\section*{The two faces of the film}

I take a planar GeO$_2$ film of thickness $L$ on germanium, with the interface at $x=0$ and the free surface at $x=L$. The temperature $T$ and the total pressure are uniform, the gases are ideal, and oxide and substrate have unit activity. I write $q$ for an O$_2$ pressure and $p$ for a GeO pressure, and I count energies per molecule. Inside the solid these are equivalent pressures, defined by $\mu_{\mathrm{GeO}}=\mu^\circ_{\mathrm{GeO}}+k_BT\ln(p/p^\circ)$ and likewise for O$_2$, with $p^\circ$ the standard pressure.

Two reactions, with standard Gibbs energies $\Delta g_f$ and $\Delta g_v$, fix the thermodynamics:
\begin{equation}
\mathrm{Ge}+\mathrm{O_2}\to\mathrm{GeO_2}\quad(\Delta g_f),\qquad
\tfrac12\mathrm{Ge}+\tfrac12\mathrm{GeO_2}\to\mathrm{GeO(g)}\quad(\Delta g_v).
\end{equation}
I assume local equilibrium at both faces. At the interface both solids are present, so both pressures are pinned:
\begin{equation}
q_*=p^\circ e^{\Delta g_f/k_BT},\qquad p_i=p^\circ e^{-\Delta g_v/k_BT}.
\label{eq:pinned}
\end{equation}
The second reaction minus half the first is $\mathrm{GeO_2}\to\mathrm{GeO}+\tfrac12\mathrm{O_2}$. It needs no elemental germanium, so its mass-action law, $p\,q^{1/2}=p_i\,q_*^{1/2}$, holds at either face. With $p_s$ and $q_s$ the surface pressures, the pressure ratio and the drop of the GeO potential from interface to surface are
\begin{equation}
r\equiv\frac{p_i}{p_s}=\left(\frac{q_s}{q_*}\right)^{1/2},\qquad
\Delta\mu=k_BT\ln r=\frac{k_BT}{2}\ln\frac{q_s}{q_*}.
\label{eq:main}
\end{equation}
The germanium activity at the surface is $q_*/q_s=r^{-2}$. It must not exceed 1, so my range is $r\ge1$. I abbreviate $\phi=\ln r$ and $u=1/r$. The ambient oxygen pressure $q_a$ need not equal $q_s$, and I keep a separate symbol, $r_a=(q_a/q_*)^{1/2}$, for the ratio built from it.

My setting is a film of 10 nm at 450~$^\circ$C in nitrogen with an O$_2$ fraction of 10⁻⁶, at a total pressure of 10⁵ Pa and with $p^\circ$ = 10⁵ Pa. I write $\Delta g=\Delta h-T\Delta s$ with constant, assumed parameters: $\Delta h_f$ = −6.0 eV, $\Delta s_f/k_B$ = −23, $\Delta h_v$ = 2.6 eV and $\Delta s_v/k_B$ = 22. All numbers below therefore belong to this model of GeO$_2$/Ge. Equation~\eqref{eq:pinned} gives $q_*$ = 1.49 × 10⁻²⁷ Pa and $p_i$ = 2.72 × 10⁻⁴ Pa. With $q_a$ = 0.100 Pa I get $r_a$ = 8.19 × 10¹² and $k_BT\ln r_a$ = 1.85 eV.

\section*{Small and large drops}

To turn the drop into a gradient I need a transport law. I assume one mobile species in the film: neutral, dilute, dissolved GeO with constant diffusivity $D$ and concentration $c=c_i\,p/p_i$. In a quasi-steady state the outward flux $J=-D\,dc/dx$ is uniform. With $\xi=x/L$,
\begin{equation}
\frac{c}{c_i}=1-(1-u)\xi,\qquad J=J_0(1-u),\qquad J_0=\frac{Dc_i}{L}.
\label{eq:flux}
\end{equation}
Since $\mu_{\mathrm{GeO}}$ varies as $k_BT\ln c$, the local gradient is
\begin{equation}
-\frac{d\mu_{\mathrm{GeO}}}{dx}=\frac{k_BT}{L}\,\frac{r-1}{r-(r-1)\xi}.
\label{eq:grad}
\end{equation}
The derivative of the last fraction with respect to $r$ is $[r-(r-1)\xi]^{-2}$, which is positive. At fixed thickness, raising $q_s$ thus lowers $p_s$ and steepens the gradient at every depth.

For $\phi\ll1$ the flux is linear in the drop, with a negative first correction:
\begin{equation}
\frac{J}{J_0}=1-e^{-\phi}=\phi\left[1-\frac{\phi}{2}+O(\phi^2)\right].
\end{equation}
For $\phi\gg1$ it saturates at $J_0$, falling short by the fraction $1/r$. The two asymptotes cross at $\phi=1$, that is at $q_s=e^2q_*$. The responses to surface oxygen are
\begin{equation}
\frac{d\ln p_s}{d\ln q_s}=-\frac12,\qquad
\frac{d\Delta\mu}{d\ln q_s}=\frac{k_BT}{2},\qquad
\frac{d\ln J}{d\ln q_s}=\frac{1}{2(r-1)}.
\end{equation}
Each decade of $q_s$ adds 71.7 meV to the drop at my temperature, while the response of the flux dies away as $1/r$.

Equation~\eqref{eq:grad} shows where the added drop goes. In units of $k_BT/L$ the gradient is $1-1/r$ at the interface, $\ln r$ on average and $r-1$ at the surface. Half the drop is spent where $c/c_i=r^{-1/2}$, at a depth $L/(\sqrt r+1)$ below the surface. This depth moves from $L/2$ at small drop to $L/\sqrt r$ at large drop. At any depth $d$ with $0<d<L$ I have $c/c_i=u+(1-u)d/L>d/L$, so the drop from the interface up to that depth is less than $k_BT\ln(L/d)$ for every $r$. A large drop is concentrated next to the surface, where the carriers are depleted.

\section*{Dimensional analysis}

It remains to find $q_s$ from $q_a$. I assume that the ambient contains no GeO and that both gases cross a boundary layer without reacting, with mass-transfer coefficients $h_G$ for GeO and $h_O$ for O$_2$. The evaporation flux is then $E=h_Gp_s/k_BT$. The remainder $J-E$ is oxidised at the surface, at the cost of one O$_2$ for two GeO:
\begin{equation}
J-E=\frac{2h_O(q_a-q_s)}{k_BT}.
\label{eq:balance}
\end{equation}
After I substitute $p_s=up_i$ and $q_s=q_*/u^2$, this balance contains four constants, each a number per area and time: $J_0$, $F=h_Gp_i/k_BT$, $2h_Oq_a/k_BT$ and $2h_Oq_*/k_BT$. Four quantities of one dimension form three independent ratios, which I choose as
\begin{equation}
A=\frac{2h_Oq_a}{h_Gp_i},\qquad
\lambda=\frac{J_0}{F}=\frac{L_0}{L},\qquad
\epsilon=\frac{2h_Oq_*}{h_Gp_i}.
\end{equation}
Here $A$ measures the oxygen supply, $\lambda$ the permeability of the film, and $\epsilon$ the dissociation pressure of the oxide. The length $L_0=Dc_i/F$ is the thickness at which film and gas resist GeO transport equally, and $r_a^2=A/\epsilon$. The balance becomes
\begin{equation}
(1+\lambda)u+A-\lambda=\frac{\epsilon}{u^2}.
\label{eq:reduced}
\end{equation}
The left side rises with $u$ and the right side falls from infinity to zero, so there is one positive root. It lies in my range $u\le1$ when $\epsilon\le1+A$. Differentiation gives $du/dA=-(1+\lambda+2\epsilon/u^3)^{-1}<0$, so more ambient oxygen lowers the surface volatility and steepens the gradient throughout that range.

I assume $D$ = 10⁻¹⁴ cm$^2$/s, $c_i$ = 10¹⁹ cm$^{-3}$, $h_G$ = 0.1 m/s and $h_O$ = 0.1 m/s. The setting then has $L_0$ = 3.67 nm, $A$ = 735, $\lambda$ = 0.367 and $\epsilon$ = 1.10 × 10⁻²³.

\section*{Limits in the oxygen supply}

One more scaling removes two of the three groups. I put
\begin{equation}
u=u_cy,\qquad u_c=\left(\frac{\epsilon}{1+\lambda}\right)^{1/3},\qquad
w=(1+\lambda)u_c,\qquad z=\frac{A-\lambda}{w},
\end{equation}
and Eq.~\eqref{eq:reduced} turns into
\begin{equation}
y^3+zy^2=1.
\label{eq:cubic}
\end{equation}

\emph{Oxygen-rich surface, $z\gg1$.} The quadratic term dominates, and one iteration of $y=(z+y)^{-1/2}$ gives $y=z^{-1/2}[1-\tfrac12z^{-3/2}+O(z^{-3})]$. Hence
\begin{equation}
\phi=\ln r_a+\frac12\ln\left(1-\frac{\lambda}{A}\right)+\frac12z^{-3/2}+O(z^{-3}).
\label{eq:rich}
\end{equation}
I may therefore replace $q_s$ by $q_a$ in Eq.~\eqref{eq:main} when both $z\gg1$ and $A\gg\lambda$. The second term, $-\tfrac12\lambda/A$ to first order, is the depletion of oxygen by the arriving GeO. The setting has $z$ = 2.69 × 10¹⁰, and $r$ lies below $r_a$ by the fraction 2.50 × 10⁻⁴.

\emph{Oxygen-starved surface, $-z\gg1$.} Now I iterate $y=|z|+y^{-2}$ and find $y=|z|[1+|z|^{-3}+O(z^{-6})]$, so that
\begin{equation}
\phi=\ln\frac{1+\lambda}{\lambda-A}-|z|^{-3}+O(z^{-6}).
\label{eq:starved}
\end{equation}
The leading term does not contain $q_*$. Equation~\eqref{eq:main} still holds, but transport now sets $r$, and the surface oxygen pressure follows as $q_s=q_*r^2$. In oxygen-free gas the leading term is $\ln(1+L/L_0)$.

\emph{Crossover, $|z|\ll1$.} A power series in Eq.~\eqref{eq:cubic} gives $y=1-z/3+z^2/9+O(z^3)$, and so
\begin{equation}
\phi=\frac13\ln\frac{1+\lambda}{\epsilon}+\frac z3+O(z^2).
\end{equation}
The centre $A=\lambda$ is the ambient pressure at which the largest possible oxygen flux just oxidises the saturated GeO flux:
\begin{equation}
q_c=\frac{k_BT\,Dc_i}{2h_OL}.
\end{equation}
For my film $q_c$ = 4.99 × 10⁻⁵ Pa, a factor of 2000 below the ambient. The relative width of the crossover in $q_a$ is $w/\lambda$ = 7.46 × 10⁻⁸. It scales as $\epsilon^{1/3}$, so the change of regime becomes sharp as $\epsilon\to0$.

I compare the full drop from Eq.~\eqref{eq:reduced} with the estimate $k_BT\ln r_a$, plotting both against the ambient O$_2$ fraction for the 10 nm film at 450~$^\circ$C. Well above $q_c$ the two agree and rise by 71.7 meV per decade. As $q_a$ falls through $q_c$, the full drop collapses almost in a step and then levels off at its oxygen-free value of 0.0819 eV, far below the estimate.

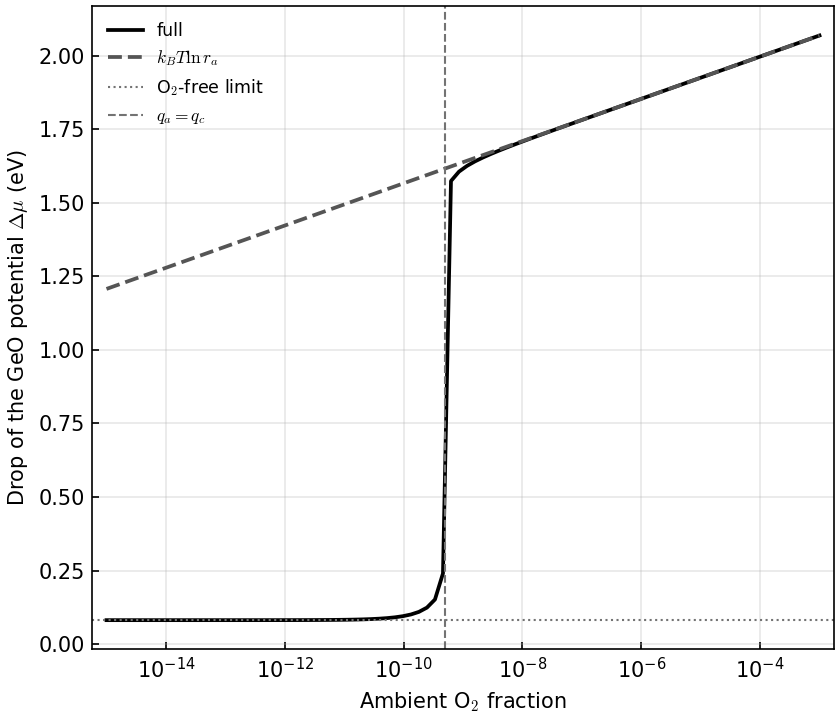

\section*{Limits in thickness and in oxide stability}

A thin film ($\lambda\to\infty$) and a barely stable oxide ($\epsilon\to1+A$) both bring $u$ close to 1, so one expansion covers them. I set $u=1-v$, $\Lambda=1+\lambda+2\epsilon$ and $m=(1+A-\epsilon)/\Lambda$. Equation~\eqref{eq:reduced} reads $v=m-3\epsilon v^2/\Lambda+O(v^3)$, and with $\phi=v+v^2/2+O(v^3)$ I obtain
\begin{equation}
\phi=m\left[1+\left(\frac12-\frac{3\epsilon}{\Lambda}\right)m+O(m^2)\right].
\end{equation}
The drop vanishes linearly as $\epsilon$ approaches $1+A$. For a thin film $m\to(1+A-\epsilon)L/L_0$, so the drop is proportional to $L$ and the mean gradient tends to the constant $k_BT(1+A-\epsilon)/L_0$.

For $A\gg1$ and $\epsilon\ll1$ this linear regime ends near $L=L_0/A$, which is again the crossover $\lambda=A$. In the setting that thickness is 0.00499 nm, less than an assumed atomic layer of $d$ = 0.3 nm. Every model film of at least one layer is therefore on the oxygen-rich side. There Eq.~\eqref{eq:rich} gives a drop that approaches its thick-film value with the correction $-\tfrac12k_BTL_0/(AL)$, and the mean gradient falls as $1/L$.

In oxygen-free gas with $\epsilon\ll1$, the logarithmic rise $\ln(1+L/L_0)$ ends where $|z|$ falls to about 1, at $L\approx L_0\epsilon^{-1/3}$. Beyond that thickness $u\to\epsilon^{1/3}$. This limit is equivalent to $h_Gp_s=2h_Oq_s$, the congruent evaporation of two GeO for each O$_2$.

\section*{Growth or loss of the film}

Each GeO formed at the interface consumes half a GeO$_2$ unit, and each GeO oxidised at the surface restores a whole one. The net gain of oxide units per area and time is
\begin{equation}
G=(J-E)-\frac J2=F\left[\frac{\lambda}{2}(1-u)-u\right].
\end{equation}
It is positive for $u<u_g$, where $u_g=\lambda/(2+\lambda)$, or equivalently $L=\tfrac12L_0(1/u_g-1)$. Because $u$ falls with $A$, inserting $u_g$ in Eq.~\eqref{eq:reduced} gives the condition for growth:
\begin{equation}
A>A_g=u_g+\frac{\epsilon}{u_g^2}.
\label{eq:growth}
\end{equation}
For $\epsilon<1/2$ the threshold has its minimum, $\tfrac32(2\epsilon)^{1/3}$, at $u_g=(2\epsilon)^{1/3}$. Below that supply, an O$_2$ fraction of 5.71 × 10⁻¹⁷ in my model, films of every thickness are lost.

Well above the minimum, $Ar_a\gg1$, I iterate $A=A_g$ about each of its two terms and find two stationary states:
\begin{equation}
u_{g,1}\simeq A\left[1-\frac{1}{(Ar_a)^2}\right],\qquad
u_{g,2}\simeq\frac{1}{r_a}\left[1+\frac12(Ar_a)^{-1}\right].
\end{equation}
To leading order their thicknesses are $L_1=\tfrac12L_0(1-A)/A$ and, for $r_a\gg1$, $L_2=L_0r_a/2$. Films between them grow and films outside shrink, so $L_1$ is unstable and $L_2$ is stable. For $A>1+\epsilon$ the first state has no positive thickness. My setting satisfies this inequality and has $L_2$ = 1.50 × 10⁴ m, so the film grows.

\section*{Temperature}

With constant $\Delta h_f$ and $\Delta s_f$, the drop at fixed $q_s$ is linear in temperature:
\begin{equation}
\Delta\mu=-\frac{\Delta h_f}{2}+\frac T2\left(\Delta s_f+k_B\ln\frac{q_s}{p^\circ}\right).
\end{equation}
Its low-temperature limit is $-\Delta h_f/2$ = 3 eV, and its slope at $q_s=q_a$ is −1.59 meV/K. Heating thus reduces the drop, while $p_i$ rises with the enthalpy $\Delta h_v$ and $p_s$ with the larger enthalpy $\Delta h_v-\Delta h_f/2$ = 5.60 eV.

At fixed $q_a$ and $h_O/h_G$, the rise of $p_i$ brings $A$ down to 1 at
\begin{equation}
T_A=\frac{\Delta h_v}{\Delta s_v+k_B\ln\left(h_Gp^\circ/2h_Oq_a\right)}.
\end{equation}
This is 859 K, or 586 $^\circ$C. There $\epsilon$ is 6.14 × 10⁻²⁰, so $T_A$ marks the appearance of $L_1$, at zero thickness. At the same temperature $r_a$ is still 4.03 × 10⁹, so the ambient oxygen pressure is far above $q_*$.

\section*{Numbers across the regimes}

I solve Eq.~\eqref{eq:cubic} for the 10 nm film at 450~$^\circ$C and vary the ambient.

\begin{center}
\begin{tabular}{lcccc}
\hline
Case & O$_2$ fraction & $p_s$ (Pa) & $\Delta\mu$ (eV) & $J/J_0$ \\
\hline
Oxygen-free & 0 & 7.30 × 10⁻⁵ & 0.0819 & 0.731 \\
Growth threshold & 2.11 × 10⁻¹⁰ & 4.22 × 10⁻⁵ & 0.116 & 0.845 \\
Crossover, $A=\lambda$ & 4.99 × 10⁻¹⁰ & 5.44 × 10⁻¹² & 1.10 & 1.000 \\
Setting & 10⁻⁶ & 3.32 × 10⁻¹⁷ & 1.85 & 1.000 \\
Richer ambient & 10⁻³ & 1.05 × 10⁻¹⁸ & 2.07 & 1.000 \\
\hline
\end{tabular}
\end{center}

In the setting the GeO flux is 1.00 × 10¹¹ cm$^{-2}$\,s$^{-1}$, of which the fraction 3.33 × 10⁻¹³ evaporates. The mean gradient is 185 meV/nm, against 6.23 meV/nm at the interface. Of the total drop, 0.219 eV lies between the interface and the depth $d$, and the remaining 1.63 eV falls within the last atomic layer. Going from the setting to the richer ambient divides the surface GeO pressure by 31.6 and adds 0.215 eV to the drop, while the GeO flux through the film rises by the fraction 1.18 × 10⁻¹³.